# Counting magnons from slopes

A magnetic excitation spectrum contains lines from harmonic, independent magnon modes. Each panel follows one line, at positive energy transfer $\omega$, as the temperature changes. The observable is either one mode coordinate or a product of coordinates of different modes. The dots are the classical weight times $f(x)=x/(1-e^{-x})$, with $x=\omega/kT$.

Cover the panel titles. Using only the shapes at the cold end, decide for each panel how many magnons take part, and whether any of them is absorbed.

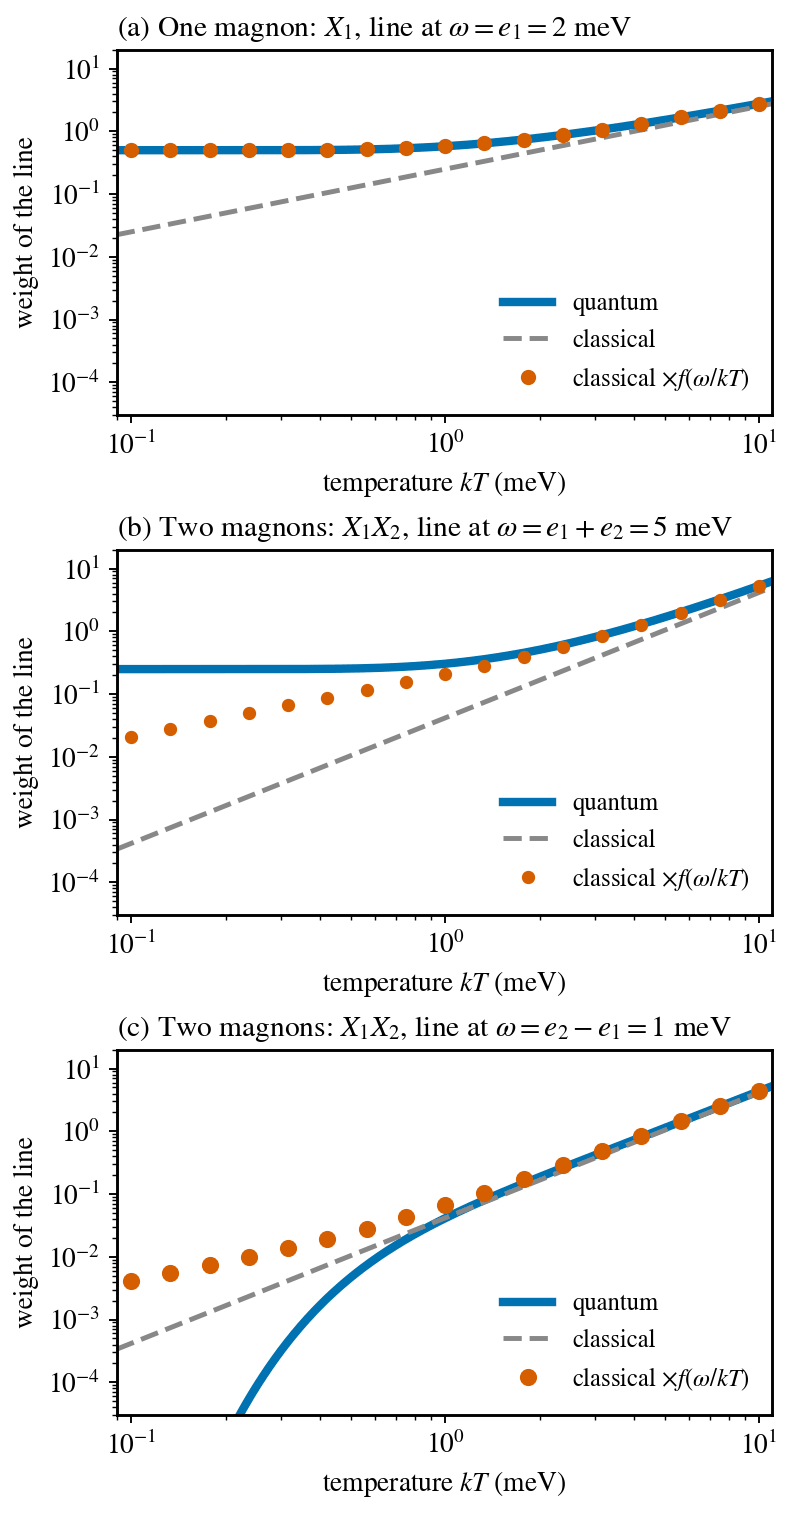

**Line of reasoning**

**Count with the grey line.** Each classical mode contributes a mean square amplitude proportional to $kT$, so $n$ modes give a weight $\propto T^n$. Count the decades the dashed line climbs between $kT=0.1$ and 1 meV: one in (a), two in (b) and (c).

**Check with the dots.** When $kT\ll\omega$, $f\simeq\omega/kT$. It removes one power of $T$, however many modes there are, so the dots follow $T^{n-1}$. Only for $n=1$ can they level off with the blue curve.

**Separate (b) from (c) with the blue curve.** Creating magnons needs no thermal population, so zero-point motion leaves a plateau in (b). The plunge in (c) means that a magnon must already be present to be absorbed: one is destroyed while the other is created.

**Weigh the absorbed magnon.** Both blue curves belong to the same pair of modes. Exchanging creation for absorption of a magnon of energy $e$ multiplies the weight by $e^{-e/kT}$. Where the blue curve leaves (c) through the lower edge, at $3\times10^{-5}$, divide by the plateau height in (b). The ratio's logarithm is about $-9.0$; multiply its magnitude by $kT$ at the exit. The result is the magnon energy in the title of (a).

**A new case**

For another line, the dots fall a hundredfold per decade of cooling, while the quantum weight levels off. What is it?

*Answer:* $n-1=2$, so three magnons take part, and the plateau says that all three are created. The uncorrected classical weight must fall a thousandfold per decade.